# Does the Moldauer–Simonius relation survive direct scattering between the decay channels?

## Question

I want to compare the mean width of the resonances in $\mathrm{HO_2\to H+O_2}$ with the RRKM rate. For resonances of mean spacing $D$, the Moldauer–Simonius relation gives the mean width as

$$\Gamma_0=-\frac{D}{2\pi}\sum_c\ln(1-T_c),\qquad T_c=1-|\langle S_{cc}\rangle|^2, \tag{1}$$

where $c$ runs over the open channels and the brackets denote an energy average. For small $T_c$ this becomes the Weisskopf and RRKM form $D\sum_cT_c/2\pi$, and it diverges logarithmically as $T_c\to1$.

Suppose, however, that the H atom can change the rotational state of $\mathrm{O_2}$ without forming a complex, so that $\langle S\rangle$ has off-diagonal elements. Where does the derivation of (1) exclude this? What is the first correction, and can it spoil the comparison with RRKM?

## Answer

Equation (1) assumes that $\langle S\rangle$ is diagonal. The assumption enters in the last step, where a determinant is replaced by the product of the diagonal elements. The first correction is quadratic in the off-diagonal elements, and it need not vanish when the resonances become narrow.

### Where the assumption enters

Take one block of total angular momentum and parity, with $N$ open channels. Let $S(E)$ be unitary and symmetric for real $E$, and analytic and bounded in the upper half plane, with poles at $E_n-i\Gamma_n/2$. Let the spectrum be stationary: there are no thresholds, and $D$, the distribution of widths and the background phase $\phi$ do not depend on energy. Then

$$\det S(E)=e^{i\phi}\prod_n\frac{E-E_n-i\Gamma_n/2}{E-E_n+i\Gamma_n/2}. \tag{2}$$

Average with a Lorentzian weight of half-width $\eta$. Closing the contour in the upper half plane picks up the pole of the weight, so

$$\bar S\equiv\langle S\rangle=S(E+i\eta).$$

The determinant of $\bar S$ is therefore (2) evaluated at $E+i\eta$. Take $\eta$ much larger than $D$ and than the widths, so that the sum over resonances in $\ln|\det\bar S|$ becomes an integral over $x=E_n-E$ with density $1/D$. For a given width $\Gamma$,

$$\frac1{2D}\int_{-\infty}^{\infty}dx\,\ln\frac{x^2+(\eta-\Gamma/2)^2}{x^2+(\eta+\Gamma/2)^2}=-\frac{\pi\Gamma}{D}.$$

This is linear in $\Gamma$, and averaging over the widths gives

$$\langle\Gamma\rangle=-\frac D\pi\ln|\det\bar S|=-\frac D{2\pi}\sum_{\mu=1}^N\ln(1-\tau_\mu), \tag{3}$$

where the $\tau_\mu$ are the eigenvalues of $P=1-\bar S\bar S^\dagger$. They lie between 0 and 1 because $\bar S$ is an average of unitary matrices.

Nothing so far restricts the off-diagonal elements. To pass from (3) to (1), one sets $\det\bar S=\prod_c\bar S_{cc}$, which holds when $\bar S$ is diagonal, that is, when there is no direct scattering between channels.

### The first correction

Suppose no $\bar S_{cc}$ vanishes. Write $\bar S=S_{\rm d}(1+X)$, where $S_{\rm d}$ is the diagonal part, $X_{ab}=\bar S_{ab}/\bar S_{aa}$ for $a\ne b$, and $X_{aa}=0$. Equation (3) becomes

$$\langle\Gamma\rangle=\Gamma_0-\frac D\pi\,\mathrm{Re}\ln\det(1+X).$$

If all eigenvalues of $X$ have modulus below 1, we may expand

$$\ln\det(1+X)=\mathrm{tr}\,X-\tfrac12\,\mathrm{tr}\,X^2+O(X^3).$$

The first term is zero. In the second, each pair of channels occurs twice, and $\bar S_{ab}=\bar S_{ba}$. Hence $\langle\Gamma\rangle=\Gamma_0+\delta\Gamma+O(DX^3)$, with

$$\boxed{\;\delta\Gamma=\frac D\pi\,\mathrm{Re}\sum_{a<b}\frac{\bar S_{ab}^{\,2}}{\bar S_{aa}\bar S_{bb}}\;} \tag{4}$$

The sign depends on phases. With positive diagonal elements, real off-diagonal elements make the mean width larger than (1), and imaginary ones make it smaller.

The condition for the divergence changes too: by (3) it is $\det\bar S\to0$, rather than $T_c\to1$. For two channels with $\bar S_{11}=\bar S_{22}=0$ and $\bar S_{12}=r$, where $0<r<1$, both $T_c$ equal 1 and (1) is infinite. The mean width from (3) is the finite value $-(2D/\pi)\ln r$.

### What happens to the RRKM rate

Define capture from channel $c$ as scattering through the fluctuating part $S-\bar S$. By unitarity its probability is

$$\sum_b\langle|S_{cb}-\bar S_{cb}|^2\rangle=P_{cc}=T_c-\sum_{b\ne c}|\bar S_{cb}|^2. \tag{5}$$

Thus $T_c$ counts direct inelastic scattering together with capture. I define the RRKM rate as the summed capture probability divided by $h\rho$, with level density $\rho=1/D$:

$$k_{\rm RRKM}=\frac Dh\,\mathrm{tr}\,P=\frac Dh\sum_\mu\tau_\mu. \tag{6}$$

Since $-\ln(1-\tau)\ge\tau$, equations (3) and (6) give $\langle\Gamma\rangle/\hbar\ge k_{\rm RRKM}$. The ratio tends to 1 as all $\tau_\mu\to0$, with or without direct scattering.

### A model of the decay

Represent $\mathrm{HO_2}$ by $N$ interleaved ladders of resonances, each decaying through its own bottleneck. Outside the bottlenecks, an energy-independent unitary matrix $U$ mixes the channels, which stand for successive rotational states of $\mathrm{O_2}$:

$$S(E)=U\,\mathrm{diag}(s_1,\dots,s_N)\,U^{T},\qquad s_\mu=\frac{r-e^{i\theta_\mu}}{1-re^{i\theta_\mu}},\qquad\theta_\mu=\frac{2\pi(E-\mu D)}{ND}.$$

Here $0<r<1$ and $U=e^{i\varepsilon K}$ with real $\varepsilon$, where $K_{ab}=1$ for $|a-b|=1$ and $K_{ab}=0$ otherwise. This $S$ is unitary and symmetric.

The poles follow from $re^{i\theta_\mu}=1$. Their real parts are spaced by $D$, and with $\tau=1-r^2$ they all have the width

$$\Gamma=-\frac{ND}{2\pi}\ln(1-\tau), \tag{7}$$

whatever the value of $\varepsilon$.

For $\eta\gg ND$ each $s_\mu(E+i\eta)$ tends to $r$, so $\bar S=re^{2i\varepsilon K}$. All eigenvalues of $P$ then equal $\tau$. Equation (3) reproduces (7), and (6) gives $k_{\rm RRKM}=N\tau D/h$. Equation (1), on the other hand, exceeds the pole width by

$$\Gamma_0-\Gamma=-\frac D\pi\sum_c\ln\left|\left(e^{2i\varepsilon K}\right)_{cc}\right|, \tag{8}$$

which does not depend on $\tau$.

To lowest order in $\varepsilon$, $\bar S_{aa}=r$ and $\bar S_{a,a+1}=2i\varepsilon r$. There are $N-1$ neighbouring pairs, so (4) gives

$$\delta\Gamma\simeq-\frac{4D}{\pi}(N-1)\varepsilon^2,\qquad\frac{\delta\Gamma}{\Gamma}\simeq-\frac{8(N-1)\,\varepsilon^2}{N\,|\ln(1-\tau)|}. \tag{9}$$

At weak coupling the relative correction is governed by $\varepsilon^2/\tau$. A small mixing angle is therefore not sufficient to justify (1).

### How large it is

Assume $N=$ 6 channels, a spacing $D=$ 0.2 meV, a mixing angle $\varepsilon=$ 0.1, and three assumed transmissions, $\tau=$ 0.05, 0.3 and 0.8. The numbers that follow belong to this model and are not data on the real molecule. The lowest-order probability of a direct transition to a given neighbouring channel is $4\varepsilon^2(1-\tau)$, at most 4.0%. The norm $(\mathrm{tr}\,XX^\dagger)^{1/2}=$ 0.65 bounds the eigenvalues of $X$, so the expansion converges.

Rates in the table are in ns$^{-1}$, and $\delta\Gamma$ is (4) evaluated with the full matrix $\bar S$.

| $\tau$ | $k_{\rm RRKM}$ | $\Gamma/\hbar$, poles | $\Gamma_0/\hbar$, eq. (1) | $(\Gamma_0+\delta\Gamma)/\hbar$ | $(\Gamma_0-\Gamma)/\Gamma$ |
|---|---|---|---|---|---|
| 0.05 | 14.5 | 14.9 | 34.4 | 14.5 | 131% |
| 0.3 | 87.0 | 103.5 | 123.0 | 103.1 | 18.9% |
| 0.8 | 232.1 | 467.0 | 486.5 | 466.6 | 4.18% |

In every row (1) is too large by 19.5 ns$^{-1}$, the value of (8). The correction (4) subtracts 19.9 ns$^{-1}$, which matches this excess to 2.1%. Its lowest-order form (9) subtracts 19.3 ns$^{-1}$.

Comparing (1) with the sum $(D/h)\sum_cT_c$ does not expose the error at weak coupling. By (5), that sum exceeds $k_{\rm RRKM}$ by $8(N-1)\varepsilon^2(1-\tau)D/h$ to lowest order, and as $\tau\to0$ this equals the excess $-\delta\Gamma/\hbar$ from (9). In the first row the sum is 32.4 ns$^{-1}$, within 10% of $\Gamma_0/\hbar$, yet both are more than twice the decay rate of the poles.

The gap between $\Gamma_0/\hbar$ and $k_{\rm RRKM}$ thus has two parts. One is the enhancement due to the logarithm, $(ND/h)[-\ln(1-\tau)-\tau]$, which belongs to the poles and grows with $\tau$. The other is the constant excess $(\Gamma_0-\Gamma)/\hbar$ from (8). With the assumed parameters they are equal at $\tau=$ 0.32. Below that value, most of the departure from RRKM predicted by (1) is direct rotational scattering counted as decay, and it disappears when the $T_c$ are replaced by the eigenvalues $\tau_\mu$ as in (3).

Compared with the pole width $\Gamma$, which approaches $\hbar k_{\rm RRKM}$ as $\tau$ decreases, the width $\Gamma_0$ from (1) turns away from RRKM again at weak coupling. The figure shows both divided by $\hbar k_{\rm RRKM}$, for $N=$ 6 and $\varepsilon=$ 0.1: the rise on the right comes from the logarithm and is common to both, while the rise of $\Gamma_0$ on the left comes from direct scattering and goes as $1/\tau$. Adding the correction (4) removes this rise and brings (1) close to the pole width over the range shown.

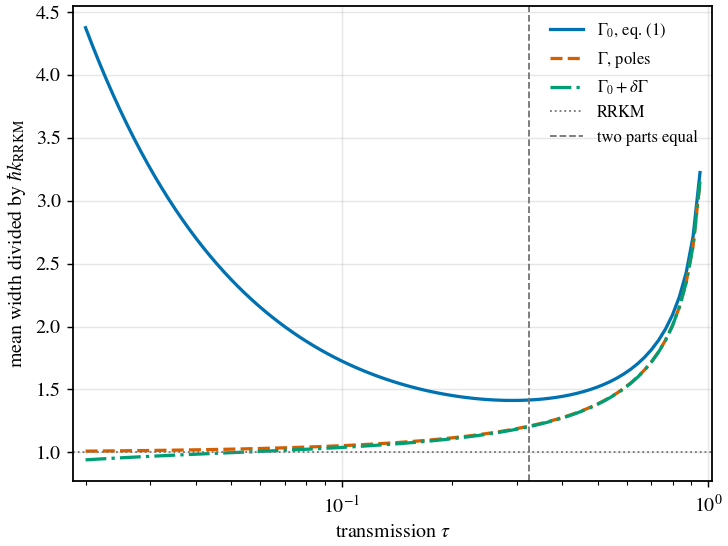

